# What does a smaller wavevector do in a static phonon calculation?

Carriers in a polar semiconductor screen the field that separates the longitudinal optical frequency $\omega_{LO}$ from the transverse one, $\omega_{TO}$. The figure compares two treatments in a model of n-type GaAs at 300 K, with rounded material parameters and one parabolic band. The static method lets the carriers equilibrate with the ionic displacement at each chosen wavevector $q$. The dynamic method keeps their inertia, neglects collisions and follows the upper coupled mode $\omega_+$. The vertical axis gives only the size of each shift; the legend gives its direction.

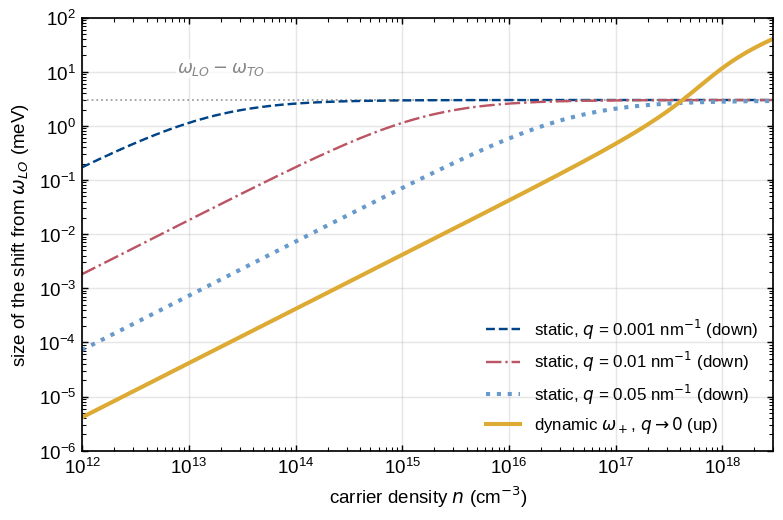

**Question.** You repeat the static calculation at $n=10^{12}$ cm$^{-3}$ with $q=0.0001$ nm$^{-1}$, ten times smaller than the smallest value drawn. What shift from $\omega_{LO}$ do you get?

- **A.** About $4\times10^{-6}$ meV upward
- **B.** About 0.17 meV downward
- **C.** About 2.6 meV downward
- **D.** About 17 meV downward

**Answer: C.**

The static frequency obeys

$$\omega^2=\omega_{TO}^2+(\omega_{LO}^2-\omega_{TO}^2)\frac{q^2}{q^2+k_s^2},$$

where $1/k_s$ is the screening length. For dilute, non-degenerate carriers $k_s^2\propto n$, so the shift depends only on $n/q^2$. Dividing $q$ by 10 therefore does the same as multiplying $n$ by 100. The new result can be read from the blue dashed curve at $10^{14}$ cm$^{-3}$, where it has bent over and runs just below the grey dotted line.

**Why the others fail**

- **A** is the left end of the yellow curve. Reducing $q$ moves the static curves away from it, and their shift has the opposite sign. A smaller $q$ cannot restore inertia, because the static method has already set the carriers' response frequency to zero.
- **B** treats $q=0.001$ nm$^{-1}$ as converged. At the left edge the blue dashed curve is still climbing, so its value there still depends on $q$. The same $q$ is nearly converged at $10^{16}$ cm$^{-3}$, where the curve is flat.
- **D** extends the hundredfold step between the salmon and blue dashed curves at the left edge. That step holds only while $k_s\ll q$. Static screening can remove the field's restoring force but cannot reverse it, so the shift stops at $\omega_{LO}-\omega_{TO}$.

The two settings thus do different jobs: $q$ decides how completely static carriers screen, while the response frequency decides whether they can follow the ions at all. For a long-wavelength phonon with weakly scattered carriers, keep the frequency finite while taking $q\to0$.